# Where islands nucleate between two absorbing steps

**Lecturer:** Here is the problem. A model Pt(111) terrace of width $L$ = 50 nm at $T$ = 300 K lies between straight, parallel steps that absorb every arriving adatom. All terraces of the step train are equally wide. The deposition rate is $\Phi$ = 0.0001 monolayers (ML) per second, and the dose is $\theta$ = 0.1 ML. Dimers are stable and immobile ($i=1$), and nothing desorbs.

The model parameters are all assumed:

| Quantity | Assumed value |
|---|---|
| Site spacing $a$, triangular lattice | 0.28 nm |
| Total attempt rate $\nu$, all six directions | 10¹³ $\mathrm{s^{-1}}$ |
| Hopping barrier $E$ | 0.25 eV |
| Capture number $\sigma_1$ | 3 |

Find:

1. the nucleation rate per step length,
2. the number of nuclei per step length per deposited monolayer, and for the given dose,
3. the denuded margin $w$, defined by this convention: the two edge strips of width $w$ together receive a fraction $q$ = 0.1 of the nuclei.

**Student:** The beam is uniform. Why isn't nucleation uniform too?

**Lecturer:** Because nucleation needs two adatoms to meet, and the steps drain adatoms. Let $n(x)$ be the adatom density and $F=\Phi/\Omega$ the flux per area, with site area $\Omega=\sqrt3\,a^2/2$. If islands and dimer formation take a negligible share of the adatoms, the steady balance is

$$D\,n''(x)+F=0,\qquad n(0)=n(L)=0 .$$

Integrating twice and fitting the edges gives

$$n(x)=\frac{F}{2D}\,x(L-x).$$

**Student:** You assumed a steady state. And the steps move!

**Lecturer:** Let's get $D$ first. Each hop has length $a$ and one of six equally likely directions, so its mean square displacement along $x$ is $a^2/2$. Equating $2D$ to this times the hop rate gives

$$D=\frac{a^2\nu}{4}\,e^{-E/k_BT},$$

which is 1.24 × 10⁷ $\mathrm{nm^2\,s^{-1}}$.

The slowest transient, $\sin(\pi x/L)$, decays in $L^2/(\pi^2D)$ = 2.05 × 10⁻⁵ s. That is less than a millionth of the deposition time $\theta/\Phi$ = 1000 s.

As for the motion, equal terraces feed all steps equally, so $L$ stays constant and each step advances at $v=\Phi L$. Measured from the moving edge, the balance gains a term of magnitude $v|n'|\le \Phi F L^2/(2D)$. Relative to $F$ that is at most 1.01 × 10⁻⁸, so I drop it.

**Student:** Fine. Now I'd take the average density, square it, and be done.

**Lecturer:** You'd lose a factor. The convention is that $\sigma_1Dn^2$ counts dimers formed per area and time, with $\sigma_1$ dimensionless. Hence

$$\omega(x)=\sigma_1Dn^2=\frac{\sigma_1F^2}{4D}\,[x(L-x)]^2 .$$

Since $\int_0^L x^2(L-x)^2dx=L^5/30$, the rate per step length is

$$J=\int_0^L\omega\,dx=\frac{\sigma_1F^2L^5}{120\,D}.$$

Your average, $\bar n=FL^2/(12D)$, would give 144 in place of 120. The true integral is larger by $6/5$.

With $F$ = 0.00147 $\mathrm{nm^{-2}\,s^{-1}}$, we get $J$ = 0.00137 $\mathrm{\mu m^{-1}\,s^{-1}}$.

**Student:** And per monolayer?

**Lecturer:** One monolayer takes a time $1/\Phi$, so

$$N=\frac{J}{\Phi}=\frac{\sigma_1\Phi L^5}{120\,D\,\Omega^2}.$$

The units are $\mathrm{s^{-1}\,nm^5/(nm^2\,s^{-1}\,nm^4)=nm^{-1}}$, an inverse length. With $\sqrt\Omega$ as the unit of length, this reads $\sigma_1(\Phi/D)L^5/120$.

Here $N$ = 13.7 $\mathrm{\mu m^{-1}}$ per monolayer. The given dose produces $N\theta$ = 1.37 $\mathrm{\mu m^{-1}}$.

**Student:** But islands will eat adatoms long before a full monolayer. Isn't $N$ fiction?

**Lecturer:** $N$ is the initial slope of nuclei against dose, so test it at our dose. A stretch of step of length $L$ has on average $N\theta L$ = 0.0685 nuclei on its terrace. A mean count bounds the probability of finding at least one, so at most that fraction of such stretches holds an island.

Dimer formation uses two adatoms per event, a share $2J/(FL)$ = 3.72 × 10⁻⁵ of the flux. That supports leaving it out of the balance.

**Student:** Then the margin. Is it empty?

**Lecturer:** No, it is depleted. With $u=w/L$, integrating the normalised profile $30x^2(L-x)^2/L^5$ over both strips gives

$$q=20u^3-30u^4+12u^5 .$$

The right side rises steadily for $0<u<1/2$, because the profile is positive there. Its single root is $u$ = 0.189, so $w=uL$ = 9.46 nm. The two strips cover a fraction 0.379 of the terrace but receive a fraction 0.1 of the nuclei.

**Student:** So flux and diffusion don't set the margin?

**Lecturer:** Under these premises they cancel from the normalised profile. They set how many nuclei form, and $L$ sets the margin's scale. Doubling $L$ doubles $w$, but multiplies $N$ by $2^5$.

The plot below shows $\omega$ and $n$ across the terrace, each divided by its terrace average, so that neither curve depends on $\Phi$, $D$ or $L$. The nucleation rate is more concentrated in the middle than the adatom density and flattens out towards the steps. The vertical lines bound the two edge strips, drawn for $q$ = 0.1, where nucleation is depleted but not absent.

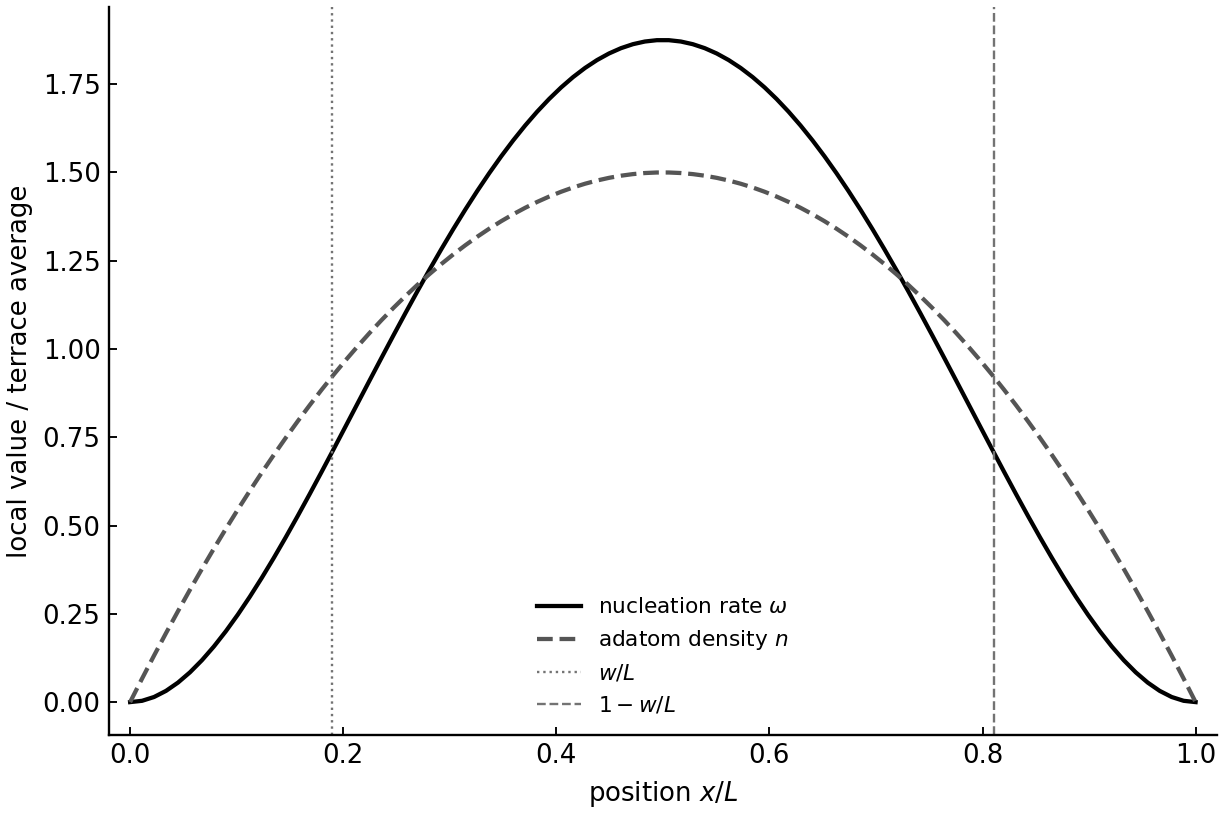

